\section*{Merging of the physisorption wells in a narrow slit}

A molecule between two parallel walls feels the attraction of both. In a wide slit it has one energy minimum near each wall; in a narrow slit it has a single minimum at the midplane. This tutorial derives the width at which the two minima merge and the width at which the molecule is bound most strongly.

\subsection*{Premises and conventions}

\begin{itemize}
\item The molecule is a single point site. Each wall is a uniform half-space with $n$ interaction sites per volume, bounded by a flat plane.
\item The molecule and a wall site at distance $r$ interact through the 12-6 potential $4\epsilon\left[(s/r)^{12}-(s/r)^{6}\right]$, with $\epsilon>0$ and $s>0$. All pair energies add.
\item The slit width $w$ is the distance between the two bounding planes. The energy is zero for a molecule far from any wall.
\end{itemize}

\subsection*{Step 1: the potential of one wall}

Let the molecule be at distance $z$ from the bounding plane. For a pair term $r^{-m}$ with $m>3$, integrate over rings of radius $R$ at depth coordinate $\zeta$, measured from the molecule:
\begin{equation}
\int_z^\infty d\zeta\int_0^\infty \frac{2\pi R\,dR}{(R^2+\zeta^2)^{m/2}}
=\int_z^\infty \frac{2\pi\,\zeta^{2-m}}{m-2}\,d\zeta
=\frac{2\pi}{(m-2)(m-3)\,z^{m-3}} .
\end{equation}
This gives $\pi/(45z^9)$ for $m=12$ and $\pi/(6z^3)$ for $m=6$. Multiplication by $4\epsilon n$ and the powers of $s$ yields the 9-3 potential
\begin{equation}
u(z)=C\left[\frac{2}{15}\left(\frac{s}{z}\right)^{9}-\left(\frac{s}{z}\right)^{3}\right],
\qquad C=\frac{2\pi}{3}\,n\,\epsilon\,s^3 .
\end{equation}
The length $s$ is thus the pair length of the 12-6 potential. It is not the distance of the minimum of $u$.

\subsection*{Step 2: minimum and inflection of one wall}

Two differentiations give
\begin{equation}
u'(z)=\frac{3Cs^3}{z^4}\left[1-\frac25\left(\frac{s}{z}\right)^6\right],
\qquad
u''(z)=\frac{12Cs^3}{z^5}\left[\left(\frac{s}{z}\right)^6-1\right].
\end{equation}
The slope changes sign once, from negative to positive, so $u$ has one minimum, at
\begin{equation}
z_0=\left(\frac25\right)^{1/6}s .
\end{equation}
There $(s/z_0)^3=\sqrt{5/2}$ and $(s/z_0)^9=(5/2)\sqrt{5/2}$. The well depth $D=-u(z_0)$ is therefore
\begin{equation}
D=C\sqrt{\frac52}\left(1-\frac13\right)=\frac{\sqrt{10}}{3}\,C .
\end{equation}
The curvature is positive for $z<s$, zero at $z=s$ and negative for $z>s$. The inflection point of the single-wall potential lies at $z=s$.

\subsection*{Step 3: the potential in the slit}

Let $d=w/2$ and let $x$ be the displacement from the midplane. The distances to the walls are $d+x$ and $d-x$, so
\begin{equation}
V(x)=u(d+x)+u(d-x),\qquad -d<x<d .
\end{equation}
This function is even, so $V'(0)=0$ at every width. Its midplane curvature is
\begin{equation}
V''(0)=2u''(d)=\frac{24Cs^3}{d^5}\left[\left(\frac{s}{d}\right)^6-1\right].
\end{equation}
It changes sign at $d=s$, that is, at $w=2s$. Step 4 counts the minima on either side of this width.

\subsection*{Step 4: counting the minima}

Put $t=x/d$ and $\lambda=s/d=2s/w$. For $|t|<1$ the binomial series gives
\begin{equation}
(1+t)^{-m}+(1-t)^{-m}=2\sum_{k=0}^{\infty}\binom{m+2k-1}{2k}t^{2k}.
\end{equation}
With $m=9$ and $m=3$ the slit potential becomes
\begin{equation}
V=2C\lambda^3 S(t),\qquad S(t)=\sum_{k=0}^{\infty}b_k t^{2k},\qquad
b_k=\binom{2k+2}{2}\left[\lambda^6\rho_k-1\right],
\end{equation}
where
\begin{equation}
\rho_k=\frac{2}{15}\,\frac{\binom{2k+8}{8}}{\binom{2k+2}{2}}
=\frac{(2k+3)(2k+4)(2k+5)(2k+6)(2k+7)(2k+8)}{5\cdot6\cdot7\cdot8\cdot9\cdot10}.
\end{equation}
The numbers $\rho_k$ increase with $k$ without bound, and $\rho_1=1$. Two cases follow.

\textbf{Narrow slit, $w\le 2s$.} Here $\lambda\ge1$, so $b_1\ge0$ and $b_k>0$ for $k\ge2$. Every nonzero term of $S'(t)$ is positive for $t>0$. The energy rises from the midplane toward either wall, and the midplane is the single minimum. This includes $w=2s$, where the curvature vanishes.

\textbf{Wide slit, $w>2s$.} Here $\lambda<1$ and $b_1<0$. Let $K$ be the largest index with $b_K\le0$; it exists because $\rho_k$ grows without bound. Consider, for $0<t<1$,
\begin{equation}
H(t)=t^{1-2K}S'(t)=\sum_{k=1}^{\infty}2k\,b_k\,t^{2k-2K}.
\end{equation}
Terms with $k<K$ have a negative coefficient and a negative power of $t$, so they increase with $t$. The term $k=K$ is constant. Terms with $k>K$ have a positive coefficient and a positive power, so they also increase. Hence $H$ increases strictly. It is negative for small $t$, because $b_1<0$, and it tends to $+\infty$ as $t\to1$, because the wall repulsion diverges there. So $H$, and with it $S'$, has one zero $t_m$ in $0<t<1$, where $S'$ changes from negative to positive. By symmetry the slit has two minima, at $x=\pm t_m d$, with a maximum at the midplane between them.

The two minima therefore merge at
\begin{equation}
\boxed{\,w_{\mathrm{merge}}=2s\,}
\end{equation}

\subsection*{Step 5: how the minima approach each other}

Write $y=t^2$. The condition for an off-center minimum, $S'(t)/(2t)=0$, reads
\begin{equation}
b_1+2b_2\,y+3b_3\,y^2+\dots=0,\qquad
b_1=6(\lambda^6-1),\quad b_2=15\left(\frac{22}{5}\lambda^6-1\right).
\end{equation}
At $\lambda=1$ one has $b_1=0$ and $b_2=51$. Since $b_2\neq0$, the implicit function theorem gives a smooth solution $y(\lambda)$ with $y(1)=0$ and leading term $y=(1-\lambda^6)/17$. To first order in $w-2s$, $1-\lambda^6=3(w-2s)/s$. With $x^2=d^2y$ and $d\to s$,
\begin{equation}
x_m^2=\frac{3}{17}\,s\,(w-2s)\qquad\text{to leading order as } w\to2s \text{ from above}.
\end{equation}
The distance between the minima closes as the square root of the excess width.

\subsection*{Step 6: the width of deepest binding}

Each wall contributes at least $-D$, so $V(x)\ge-2D$ for every width and position. Equality requires both wall distances to equal $z_0$. This fixes $x=0$ and
\begin{equation}
\boxed{\,w_{\mathrm{deep}}=2z_0=2\left(\frac25\right)^{1/6}s,\qquad V_{\min}=-2D\,}
\end{equation}
Since $z_0<s$, this width lies in the single-minimum range. At the merging width the binding energy is
\begin{equation}
-V(0)=-2u(s)=\frac{26}{15}\,C .
\end{equation}
Because $u$ increases with $z$ for $z>z_0$, the midplane energy $2u(w/2)$ keeps falling as the slit narrows from $2s$ to $2z_0$. Below $2z_0$ it rises again. Merging and deepest binding are two separate events.

How does the binding change as the slit narrows through these two widths? The plot shows the lowest energy in the slit and the midplane energy, both in units of $C$, against $w/s$. With decreasing width the two curves join at $w=2s$, and their common curve falls further to its lowest point at $w=2z_0$ before it rises.

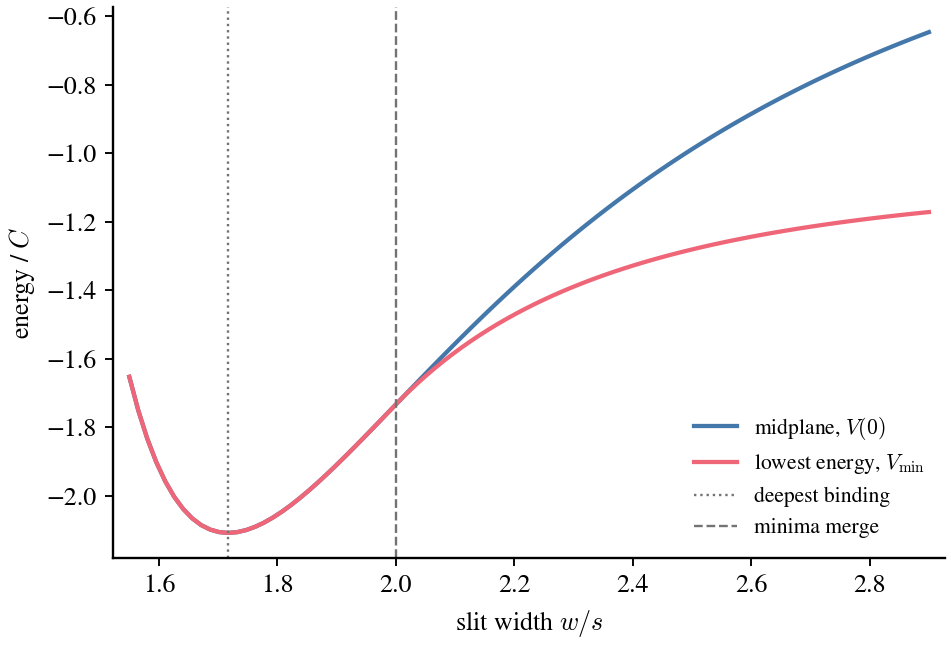

\subsection*{Numerical illustration: N$_2$ in a gap of a porous low-k SiCOH film}

Model the gap as a slit and N$_2$ as one site. The assumed parameters are $s=0.35$ nm, $\epsilon/k_{\mathrm B}=60$ K and $n=50$ nm$^{-3}$. The results below belong to this model.

The wall constant is $C=23.2$ meV, and one wall binds the molecule by $D=24.5$ meV at $z_0=0.300$ nm. The characteristic widths are:

\begin{center}
\begin{tabular}{lcc}
Event & Width (nm) & Binding energy (meV)\\
\hline
Minima merge & 0.700 & 40.2\\
Deepest binding & 0.601 & 48.9
\end{tabular}
\end{center}

Now take a gap of width $w=0.8$ nm at $T=300$ K. It is wider than $2s$, so it has two minima. Solving $S'(t)=0$ with $\lambda=0.875$ gives $t_m=0.229$, which places the minima 0.0915 nm on either side of the midplane. The binding energy there is 32.5 meV, and the midplane lies 3.26 meV higher. The thermal energy $k_{\mathrm B}T=25.9$ meV exceeds this barrier. For a dilute classical gas in equilibrium, the Boltzmann factor makes the local N$_2$ density at the minima 1.13 times that at the midplane.